# Site-count bias of the half-range nonuniformity metric

## Setting and claim

Film thickness of a model CVD tungsten layer is read at $n\ge 2$ sites of a wafer. Premises:

- The readings $T_1,\dots,T_n$ are independent normal variables with common mean $\mu>0$ and common standard deviation $\sigma>0$.
- $\mu$ is known and is not replaced by the sample mean.

The half-range nonuniformity is

$$U_n=\frac{\max_i T_i-\min_i T_i}{2\mu}.$$

Let $Z_i=(T_i-\mu)/\sigma$ and $R_n=\max_i Z_i-\min_i Z_i$. Define $d_2(n)=E[R_n]$, which is finite because $R_n\le\sum_i|Z_i|$ almost surely. The range of the $T_i$ is $\sigma R_n$, so

$$E[U_n]=\frac{\sigma}{2\mu}\,d_2(n).$$

**Claim.** $d_2(n)$ increases strictly with $n$, and

$$E[U_n]\sim\frac{\sigma}{\mu}\sqrt{2\ln n}\qquad(n\to\infty),$$

where $\sim$ means that the ratio of the two sides tends to 1.

**Notation.** $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ is the standard normal density, $\Phi$ its distribution function, $Q=1-\Phi$ and $\ell_n=\sqrt{2\ln n}$.

**Tail bound used by both routes.** For $x\ge0$ the density decreases on $[x,x+1]$, so

$$Q(x)\ge\int_x^{x+1}\varphi(s)\,ds\ge\varphi(x+1).\qquad\text{(T)}$$

## Route 1: measure the covered interval

**Expected range.** The range is the length of the set of levels $x$ with $\min_i Z_i\le x<\max_i Z_i$. The integrand below is nonnegative, so Tonelli's theorem lets expectation and integral change places:

$$d_2(n)=\int_{-\infty}^{\infty}P\big(\min_i Z_i\le x<\max_i Z_i\big)\,dx.$$

The complementary event is that all $Z_i\le x$ or all $Z_i>x$. These two cases are disjoint. By independence their probabilities are $\Phi^n$ and $Q^n$, hence

$$d_2(n)=\int_{-\infty}^{\infty}\big[1-\Phi(x)^n-Q(x)^n\big]dx.$$

**Increase with $n$.** Subtract the integrands for $n+1$ and $n$:

$$\Phi^n-\Phi^{n+1}+Q^n-Q^{n+1}=\Phi^nQ+Q^n\Phi>0.$$

The substitution $x\to-x$ exchanges $\Phi$ and $Q$, so

$$d_2(n+1)-d_2(n)=2\int_{-\infty}^{\infty}\Phi^nQ\,dx>0.$$

**Growth.** The integrand of $d_2$ is even. With $x=t\ell_n$,

$$\frac{d_2(n)}{2\ell_n}=\int_0^\infty g_n(t)\,dt,\qquad g_n(t)=1-\Phi(t\ell_n)^n-Q(t\ell_n)^n.$$

*Case $0<t<1$.* By (T),

$$nQ(t\ell_n)\ge n\varphi(t\ell_n+1)=\frac{1}{\sqrt{2\pi}}\exp\!\Big[(1-t^2)\ln n-t\ell_n-\tfrac12\Big]\to\infty,$$

because $\ln n$ outgrows $\ell_n$. Therefore $\Phi^n=(1-Q)^n\le e^{-nQ}\to0$. Also $Q^n\le2^{-n}\to0$. Thus $g_n(t)\to1$.

*Case $t>1$.* For $x\ge0$,

$$Q(x)=e^{-x^2/2}\int_0^\infty e^{-xs}\varphi(s)\,ds\le\tfrac12e^{-x^2/2}.$$

With $1-(1-Q)^n\le nQ$ this gives

$$0\le g_n(t)\le nQ(t\ell_n)\le\tfrac12n^{1-t^2}\to0.$$

For $n\ge2$ the last bound is at most $2^{-t^2}$, which is integrable. On $(0,1)$ the bound $g_n\le1$ serves. Dominated convergence gives

$$\frac{d_2(n)}{2\ell_n}\to\int_0^1dt=1.$$

Multiplication by $\sigma\ell_n/\mu$ gives the claim.

## Route 2: follow the maximum

**Expected range.** Let $M_n=\max_iZ_i$ and $e_n=E[M_n]$. The variables $-Z_i$ have the same joint law as the $Z_i$, and $\min_iZ_i=-\max_i(-Z_i)$. Hence $E[\min_iZ_i]=-e_n$ and $d_2(n)=2e_n$.

The density of $M_n$ is $n\varphi\Phi^{n-1}$. Use $z\varphi=-\varphi'$ and integrate by parts; the boundary terms vanish:

$$e_n=n\int_{-\infty}^{\infty}z\varphi\Phi^{n-1}dz=n(n-1)\int_{-\infty}^{\infty}\varphi^2\Phi^{n-2}dz.$$

Therefore

$$d_2(n)=2n(n-1)\int_{-\infty}^{\infty}\varphi(z)^2\Phi(z)^{n-2}dz.$$

Since $\int\varphi^2dz=1/(2\sqrt\pi)$, $d_2(2)=2/\sqrt\pi$. For $n=3$, $\Phi-\tfrac12$ is odd and $\varphi^2$ is even, so $\Phi$ may be replaced by $\tfrac12$ and $d_2(3)=3/\sqrt\pi$.

**Increase with $n$.** One more site gives $M_{n+1}=\max(M_n,Z_{n+1})$. Thus

$$e_{n+1}-e_n=E\big[\max(Z_{n+1}-M_n,0)\big]>0,$$

because the new value exceeds the old maximum with positive probability.

**Upper bound.** For $t>0$, Jensen's inequality and the normal moment generating function give

$$e^{te_n}\le E[e^{tM_n}]<\sum_{i=1}^nE[e^{tZ_i}]=n\,e^{t^2/2}.$$

Hence $e_n<(\ln n)/t+t/2$. The right side is least at $t=\ell_n$, where it equals $\ell_n$. So $e_n<\ell_n$ for every $n\ge2$.

**Lower bound.** Fix $0<\varepsilon<1$ and put $a=\sqrt{2(1-\varepsilon)\ln n}$, $q=Q(a)$. For $z\ge a$,

$$\varphi(z)=\int_z^\infty s\varphi(s)\,ds\ge zQ(z)\ge aQ(z).$$

Replace one factor $\varphi$ by this bound, drop the part $z<a$, and set $u=\Phi(z)$:

$$\begin{aligned}
e_n&\ge a\,n(n-1)\int_{1-q}^1(1-u)u^{n-2}du\\
&=a\big[1-n(1-q)^{n-1}+(n-1)(1-q)^n\big]\\
&\ge a\big[1-n e^{-(n-1)q}\big].
\end{aligned}$$

By (T),

$$(n-1)q\ge\frac{n-1}{n\sqrt{2\pi}}\exp\!\Big[\varepsilon\ln n-a-\tfrac12\Big].$$

The exponent grows like $\varepsilon\ln n$, so the right side exceeds $2\ln n$ for all sufficiently large $n$. Then $ne^{-(n-1)q}\le1/n$, and

$$\liminf_{n\to\infty}\frac{e_n}{\ell_n}\ge\sqrt{1-\varepsilon}.$$

Let $\varepsilon\to0$. With the upper bound, $e_n/\ell_n\to1$. Since $E[U_n]=(\sigma/\mu)e_n$, the claim follows.

## Numbers for the model film

Take a 300 mm wafer with an assumed mean thickness $\mu$ of 200 nm and an assumed site standard deviation $\sigma$ of 3 nm. Both stay fixed while $n$ changes.

| Sites $n$ | $d_2(n)$ | $E[U_n]$ in % | $(\sigma/\mu)\sqrt{2\ln n}$ in % |
|---|---|---|---|
| 5 | 2.33 | 1.74 | 2.69 |
| 13 | 3.34 | 2.50 | 3.40 |
| 25 | 3.93 | 2.95 | 3.81 |
| 49 | 4.48 | 3.36 | 4.18 |

The change from 13 to 49 sites multiplies the expected metric by 1.34, with no change in the film's $\mu$ or $\sigma$. The last column lies above $E[U_n]$ in every row, as the upper bound of Route 2 requires.

The site count is removed from the expectation by

$$V_n=\frac{2U_n}{d_2(n)},\qquad E[V_n]=\frac{\sigma}{\mu}.$$

For the model film $E[V_n]$ is 1.50 % at each site count.

The expected nonuniformity is plotted against the number of sites $n$, with $\mu$ fixed at 200 nm and $\sigma$ at 3 nm. The points for $E[U_n]$, which include the exact values at $n=2$ and $n=3$, rise steeply at first and then more slowly, and all lie below the curve $(\sigma/\mu)\sqrt{2\ln n}$. The horizontal line is $E[V_n]$, which does not depend on the site count.

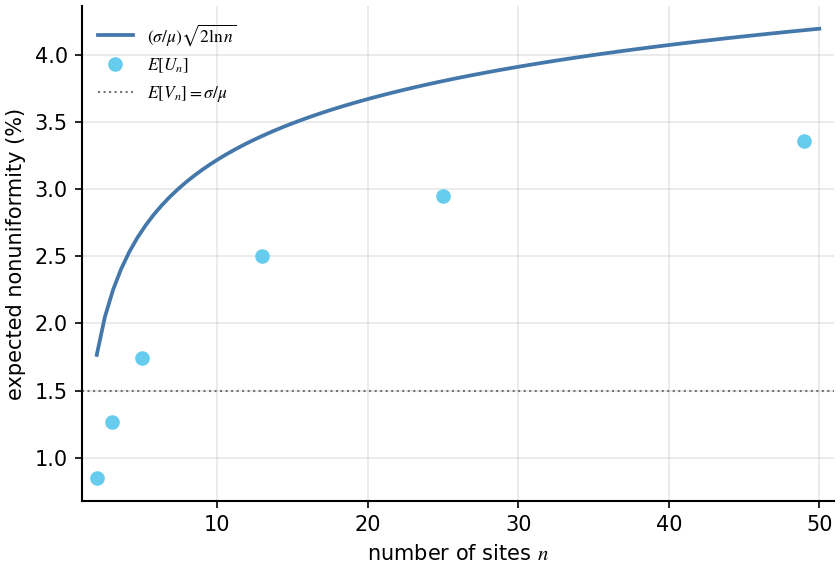

## What each route assumes

**Both routes** use a known positive $\mu$, independent sites, and a common normal law. Site means that differ, as in a fixed radial thickness profile, violate the common-law premise. Both growth proofs use (T).

**Route 1** needs neither normality nor symmetry for its first integral. For independent readings with any common distribution function $F$ and finite mean, the same steps give

$$E[\max_iT_i-\min_iT_i]=\int_{-\infty}^{\infty}\big[1-F^n-(1-F)^n\big]dx.$$

Normality enters through the evenness of the integrand and the tail bounds that set the growth.

**Route 2** uses normality from the start: symmetry turns the range into twice the maximum, and $\varphi'=-z\varphi$ gives the integral. Independence enters through the density of $M_n$. The upper bound does not use independence: it needs the normal law of each $Z_i$ alone. Applied to $Z_i$ and to $-Z_i$, it gives

$$E[U_n]<\frac{\sigma}{\mu}\sqrt{2\ln n}$$

for correlated sites too, provided each reading is normal with the same $\mu$ and $\sigma$.